# Donor density at the nucleus from the hyperfine splitting: notes on the high-field step

**The result under comment.** A donor electron with spin $S=1/2$ and a donor nucleus with spin $I$ are coupled by $A\,\mathbf S\cdot\mathbf I$, where

$$A=\tfrac23\,\mu_0\,g\mu_B\,g_n\mu_N\,|\psi(0)|^2 .$$

In high field the EPR lines, recorded at fixed frequency while the field is swept, are spaced by $a=A/(g\mu_B)$. The spacing then gives the electron probability density at the nucleus.

**Conventions and premises.** Units are SI, $A$ is an energy, and $\mathbf S$ and $\mathbf I$ are dimensionless. The electron moment is $-g\mu_B\mathbf S$, the nuclear moment is $+g_n\mu_N\mathbf I$, and $g$, $g_n$ and $A$ are taken positive. The electron is nonrelativistic, the nucleus is a point, and $\psi$ is a normalised orbital singlet on a site of tetrahedral symmetry. One isotropic $g$ serves in both the contact and the Zeeman term. The density below is the one defined by this contact coupling.

## Note 1. Where the factor 2/3 comes from

Replace the nucleus by a small sphere of radius $b$ with uniform magnetisation $M_n$. Its surface current forms rings: the ring at polar angle $\theta$ has radius $b\sin\theta$ and carries $M_n b\sin\theta\,d\theta$. The rings produce at the centre the field

$$B_n=\frac{\mu_0M_n}{2}\int_0^\pi\sin^3\theta\,d\theta=\tfrac23\mu_0M_n .$$

The field inside a uniformly magnetised sphere is uniform, so this value holds throughout it. Multiplied by the volume, it gives $\tfrac23\mu_0$ times the nuclear moment, whatever $b$ is. As $b\to0$, the electron's moment density there is $-g\mu_B\mathbf S|\psi(0)|^2$. The energy $-\mathbf m\cdot\mathbf B$ is therefore positive for parallel spins and has the stated $A$.

The dipole field outside the sphere contributes a symmetric, traceless coupling tensor. Tetrahedral symmetry makes that tensor a multiple of the unit matrix, and a traceless multiple of the unit matrix is zero.

## Note 2. The electron $g$ cancels

Dividing $A$ by $g\mu_B$ gives

$$a=\tfrac23\mu_0g_n\mu_N|\psi(0)|^2,\qquad |\psi(0)|^2=\frac{3a}{2\mu_0g_n\mu_N}.$$

A relative error in $a$ thus passes unchanged into the density. The question is whether a measured spacing equals $a$.

## Note 3. Where "high field" enters

With the field along $z$, the Hamiltonian is

$$H=g\mu_BB\,S_z+A\left[S_zI_z+\tfrac12(S_+I_-+S_-I_+)\right].$$

The high-field assumption drops the flip-flop terms $S_\pm I_\mp$. The states are then labelled by $m_S$ and $m$, the eigenvalue of $I_z$. An EPR transition changes $m_S$ from $-1/2$ to $+1/2$ and leaves $m$ unchanged, so

$$h\nu=g\mu_BB+Am,\qquad B_m=B_0-am,\qquad B_0=\frac{h\nu}{g\mu_B}.$$

This is the step that makes all spacings equal to $a$.

A nuclear Zeeman term $-g_n\mu_NB\,I_z$ has the same value in both states of such a transition and cancels here. The model leaves it out in what follows as well.

## Note 4. Restoring the flip-flop terms

The flip-flop terms conserve $M=m_S+m$. They connect $|{+\tfrac12},M-\tfrac12\rangle$ with $|{-\tfrac12},M+\tfrac12\rangle$, and the matrix element is $\tfrac A2\sqrt{J^2-M^2}$ with $J=I+\tfrac12$. Write $Z=g\mu_BB$. The diagonal elements have the mean $-A/4$ and the difference $Z+AM$, so the two energies are

$$E_\pm(M)=-\frac A4\pm\frac12R(M),\qquad R(M)=\sqrt{Z^2+2AMZ+A^2J^2}.$$

The states with $M=\pm J$ have no partner. The state $M=J$ has energy $E_+(J)$, and the state $M=-J$ has energy $E_-(-J)$ when $Z>AJ$.

The line that carries the label $m$ at high field runs from $E_-(m-\tfrac12)$ to $E_+(m+\tfrac12)$. Its resonance condition is

$$2h\nu=R(m+\tfrac12)+R(m-\tfrac12).$$

## Note 5. The first correction

Expand the root to second order in $A$:

$$R(M)=Z+AM+\frac{A^2(J^2-M^2)}{2Z}+\dots$$

Averaging over $M=m\pm\tfrac12$ and using $J^2-\tfrac14=I(I+1)$ gives

$$h\nu=Z+Am+\frac{A^2}{2Z}\left[I(I+1)-m^2\right]+\dots$$

Now solve for the field at fixed $\nu$. In the last term $Z$ may be replaced by $h\nu$, because the difference is of third order. With $q=A/(h\nu)=a/B_0$,

$$\frac{B_m}{B_0}=1-qm-\frac{q^2}{2}\left[I(I+1)-m^2\right]+\dots$$

The part with $I(I+1)$ moves all lines together. The part with $m^2$ changes the spacings. For neighbours $m$ and $m-1$, with midpoint $k=m-\tfrac12$,

$$\boxed{\,B_{m-1}-B_m=a\left(1-kq+\dots\right)\,}$$

Inserted in the formula of Note 2, one spacing therefore gives a density with relative error $-kq$. The error is linear in $q$, although the energy shift is quadratic in $A$: the shift is compared with a spacing that is itself proportional to $A$. The extreme pairs have $k=\pm(I-\tfrac12)$, so a large nuclear spin multiplies the error.

## Note 6. The line fields in closed form

The expansion can be avoided. Let $x=B/B_0$, and measure $R$ in units of $h\nu$. The two roots in the resonance condition add to 2, and their squares differ by $2qx$. Hence they are $1+qx/2$ and $1-qx/2$. Squaring the first gives

$$\left(1-\tfrac{q^2}{4}\right)x^2+2qm\,x+q^2J^2-1=0,$$

$$x_m=\frac{-qm+\sqrt{q^2m^2+(1-q^2/4)(1-q^2J^2)}}{1-q^2/4}.$$

The premise is now $qJ<1$, that is, $h\nu>(I+\tfrac12)A$. The product of the two solutions of the quadratic is then negative, so each $m$ has one positive solution.

Two checks show that it belongs to the intended line:

- At $x=2/q$ the quadratic is smallest for $m=-I$, where it equals $(2/q-qJ)^2>0$. Hence $x_m<2/q$, the root $1-qx/2$ is positive, and squaring has added no false line.
- For $m=-I$ the quadratic at $x=qJ$ equals $-(1-q^2J/2)^2<0$. Hence $x_{-I}>qJ$, as Note 4 requires for the state $M=-J$.

## Note 7. Which spacing to use

Reversing the sign of $m$ leaves the square root in $x_m$ unchanged. It drops out of the difference between paired lines:

$$B_{-m}-B_m=\frac{2ma}{1-q^2/4}.$$

For $m=I$ this is the full width of the spectrum. Divided by its $2I$ intervals, it gives the mean spacing

$$w=\frac{a}{1-q^2/4}.$$

The linear error has gone. Because $qJ<1$, the mean spacing exceeds $a$ by a fraction below $1/(4J^2-1)$, which is $1/99$ for $I=9/2$.

The remaining excess can be removed too. Putting $q=a/B_0$ into the expression for $w$ gives a quadratic in $a$, whose positive solution is

$$a=\frac{2w}{1+\sqrt{1+w^2/B_0^2}} .$$

The product of paired fields checks the assignment of the lines:

$$B_mB_{-m}=B_0^2\,\frac{1-q^2J^2}{1-q^2/4}$$

has the same value for every pair.

## Note 8. The size for a bismuth-like donor in silicon

Take a model of a bismuth donor in silicon with assumed parameters: nuclear spin $I=$ 4.5, $A/h=$ 1.5 GHz, $g=$ 2 and $g_n=$ 0.9. The numbers below belong to this model. It has ten lines, a high-field spacing $a=$ 53.6 mT and a contact density $|\psi(0)|^2=$ 14.1 Å$^{-3}$.

The table gives the density inferred from one spacing, divided by the model's true density. "Low" denotes the two lines at the lowest fields ($k=4$), and "high" the two at the highest fields ($k=-4$). "First" uses $1-kq$, and "full" uses the closed form of Note 6. The last column is the excess when the mean spacing is used as if it were $a$.

| $\nu$ (GHz) | $q$ | low, first | low, full | high, first | high, full | mean, excess (%) |
|---|---|---|---|---|---|---|
| 9.5 | 0.158 | 0.368 | 0.285 | 1.63 | 1.73 | 0.627 |
| 34 | 0.0441 | 0.824 | 0.822 | 1.18 | 1.18 | 0.0487 |
| 240 | 0.00625 | 0.975 | 0.975 | 1.02 | 1.03 | 9.77 × 10⁻⁴ |

At 9.5 GHz the two lowest lines lie at 77.6 mT and 92.8 mT. Their spacing would give a density of 4.01 Å$^{-3}$, less than a third of the true value. The two highest lines lie at 470 mT and 563 mT and would give 24.3 Å$^{-3}$. The same spectrum thus yields two densities that differ by a factor of 6.06.

The first correction has the right sign for both pairs. At this frequency it leaves a visible remainder, which comes from the higher powers of $q$.

The densities inferred from the two extreme pairs approach the true value from opposite sides as the frequency rises, while the one from the mean spacing stays close to it throughout. Plotted is the inferred density divided by the true one against $\nu$, with $A/h=$ 1.5 GHz and $I=$ 4.5 held fixed. Towards low frequency the first correction separates from the closed form and understates the error of both pairs.

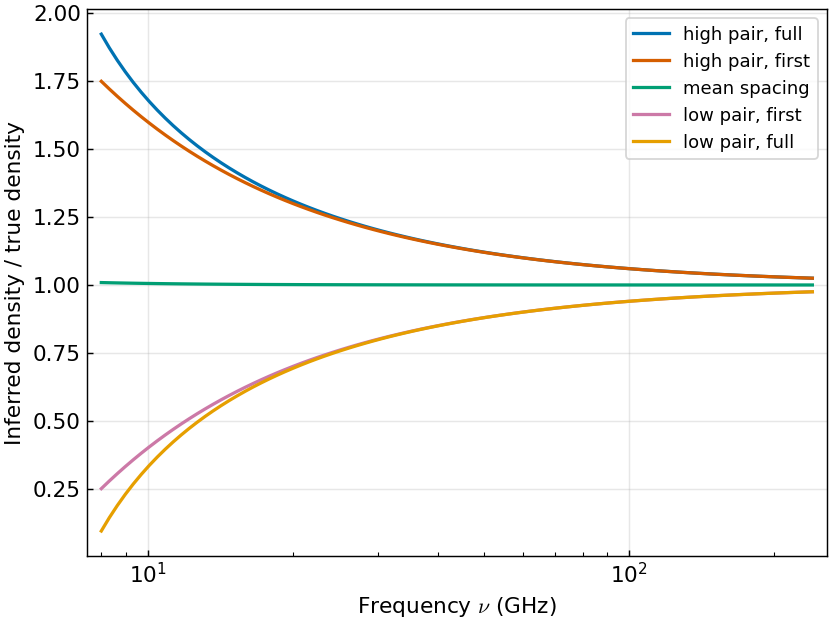

For the extreme pairs, the first correction falls to 1% when $(I-\tfrac12)q$ has that value. In this model that takes a frequency of 600 GHz.

## Note 9. From the spectrum to the density

At 9.5 GHz the full width of the model spectrum, divided by nine, is $w=$ 53.9 mT. With $B_0=$ 339 mT, the last step of Note 7 returns $a=$ 53.6 mT. Note 2 then gives $|\psi(0)|^2=$ 14.1 Å$^{-3}$, the density put into the model.

The line fields do not supply the sign of the coupling. Changing $A$ to $-A$ and $m$ to $-m$ leaves the quadratic of Note 6 unchanged, so the same set of fields appears with the labels reversed. The density follows from the magnitudes of $A$ and $g_n$.

The high-field reading thus needs $(I-\tfrac12)A\ll h\nu$ if an arbitrary neighbouring pair is used. With the full width and the closed correction, the condition is $(I+\tfrac12)A<h\nu$, under the premises stated at the start.